# Half-period shift of the standing wave across the Bragg peak

**Student:** A carbon film on a Mo/Si mirror sits on top. Why should it care where the nodes are?

**Lecturer:** It absorbs in proportion to the local intensity. Take a lossless model stack of that kind: period $d$, high-index layers H filling a fraction $\gamma$, low-index layers L. Light enters along $+z$ at normal incidence, with time factor $e^{-i\omega t}$ and $z=0$ at an H centre. Then
$$\varepsilon(z)\simeq\bar\varepsilon+2\varepsilon_1\cos(2\pi z/d),\qquad \varepsilon_1=(\varepsilon_H-\varepsilon_L)\frac{\sin\pi\gamma}{\pi}.$$
Write $E=a\,e^{iqz}+b\,e^{-iqz}$ with $q=\pi/d$. My premises are $\eta=\varepsilon_1/\bar\varepsilon\ll1$, slow $a$ and $b$, no other harmonics, and no reflection from the mean-index steps at the two faces. With $k=2\pi/\lambda$,
$$a'=i(\delta a+\kappa b),\quad b'=-i(\delta b+\kappa a),\quad \delta=\frac{k^2\bar\varepsilon-q^2}{2q},\quad \kappa=\frac{k^2\varepsilon_1}{2q}.$$

**Student:** That is a lot of parameters.

**Lecturer:** They enter the envelope equations through $\delta$ and $\kappa$. Both are inverse lengths, so by dimensional analysis the ratio $r=b/a$ at the entrance of a stack of thickness $L$ depends on two numbers:
$$x=\frac{\delta}{\kappa}=\frac{1}{\eta}\left(1-\frac{\lambda^2}{\lambda_0^2}\right),\qquad g=\kappa L,\qquad \lambda_0=2d\sqrt{\bar\varepsilon}.$$

## Detuning

**Student:** Start with the thick stack. Where does $\pi$ come from?

**Lecturer:** There $r$ is independent of depth, and $r'=0$ gives $r^2+2xr+1=0$. For $|x|<1$ the decaying solution is
$$r=-x+i\sqrt{1-x^2}=e^{i\varphi},\qquad \varphi=\arccos(-x).$$
The intensity varies as $1+\cos(2\pi z/d-\varphi)$ under a decaying envelope, so the nodes lie at
$$\frac{z_n}{d}=\frac12+\frac{\varphi}{2\pi}\pmod 1.$$
At the long-wavelength edge, $x=-1$, they sit at L centres; at the short-wavelength edge, $x=1$, at H centres. The shift is $d/2$.

**Student:** Uniformly across the band?

**Lecturer:** No. Near the centre $\varphi=\pi/2+x+x^3/6+\dots$; near the upper edge $\varphi\simeq\pi-\sqrt{2(1-x)}$, whose slope diverges. The errors of the linear law and the edge law are equal at $x=$ 0.57. Beyond the edges, in a half-infinite stack with no wave returning from depth, $|r|<1$ selects a real root, with $r\simeq-1/(2x)-1/(8x^3)$ for $|x|\gg1$. The phase stays locked while the fringes fade.

## Number of periods

**Student:** Real stacks end. Do you still get $\pi$?

**Lecturer:** Not quite. Put $b=0$ at the back face and let $s=\sqrt{\kappa^2-\delta^2}$. The envelope equations give
$$r=\frac{i\kappa\sinh sL}{s\cosh sL-i\delta\sinh sL},\qquad \varphi=\frac{\pi}{2}+\arctan\frac{\delta\tanh sL}{s}.$$
At the edges $s\to0$, so $\varphi=\pi/2\pm\arctan g$. Translating the entrance phase into position,
$$\Delta z=\frac{d}{\pi}\arctan g\simeq\begin{cases} (d/\pi)(g-g^3/3), & g\ll1\\ d/2-d/(\pi g), & g\gg1.\end{cases}$$
The crossover $g=1$ gives $d/4$. To leading order in $\eta$, $\kappa d=\pi\eta/2$, so it lies at $N_c=2/(\pi\eta)$ periods.

The plot below shows the position of the intensity minimum given by the entrance phase, $z/d=1/2+\varphi/(2\pi)$, across the stop band for $g=1$, $g=3$ and the thick stack. Only in the thick limit does the minimum travel all the way from an L centre, at $z/d=1/2$, to an H centre, at $z/d=1$. The curve for $g=3$ follows that limit near the band centre and falls short at the edges, while for $g=1$ the minimum covers half the distance at an almost uniform rate.

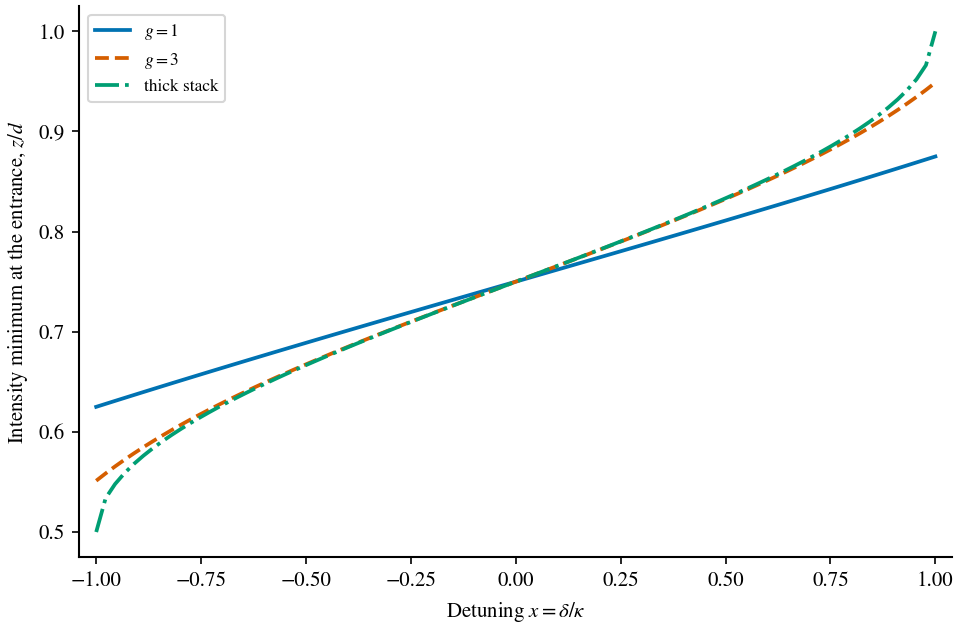

**Student:** Numbers, please.

**Lecturer:** Take $\lambda_0=$ 13.5 nm and 40 periods, with assumed indices 1.00 for H and 0.92 for L, and assumed $\gamma=$ 0.6. These are results of the model:

| Quantity | Value |
|---|---|
| $d$ | 6.97 nm |
| $\eta$ | 0.0495 |
| Stop-band width, $\lambda_0(\sqrt{1+\eta}-\sqrt{1-\eta})$ | 0.669 nm |
| $N_c$ | 12.8 |
| $g$ | 3.11 |
| $\Delta z$ | 2.79 nm |
| $d/2$ | 3.48 nm |

## The carbon film

**Student:** So the film's intensity swings from zero to four?

**Lecturer:** That depends on the cut. Relative to the incident intensity, the surface value is $|1+r_s|^2$, with $r_s$ referred to the surface. For a complete H layer on top, $r_s=r\,e^{i\pi\gamma}$. In the thick limit:

| $x$ | Surface intensity | Value |
|---|---|---|
| $-1$ | $2+2\cos\pi\gamma$ | 1.38 |
| $0$ | $2-2\sin\pi\gamma$ | 0.0979 |
| $1$ | $2-2\cos\pi\gamma$ | 2.62 |

A node crosses the surface at $x=\cos\pi\gamma=$ −0.309.

**Student:** But a film has thickness.

**Lecturer:** Assume it has index one and absorbs too weakly to alter the waves. With $\varphi_s=\arg r_s$, averaging over thickness $t$ gives
$$\bar I=2+2\,\frac{\sin kt}{kt}\cos(\varphi_s+kt).$$
For $kt\ll1$,
$$\bar I\simeq2+2\cos\varphi_s-2kt\sin\varphi_s-\tfrac43(kt)^2\cos\varphi_s.$$
For $kt\gg1$, $\bar I\to2$, with a deviation of at most $2/(kt)$.

At the band centre, the linear and quadratic terms are equal in size at $kt=\tfrac32|\cot\pi\gamma|$, or $t=$ 1.05 nm here. A film of 1 nm sees $\bar I=$ 0.628, against 0.0979 at the mirror surface: its upper part reaches out of the node.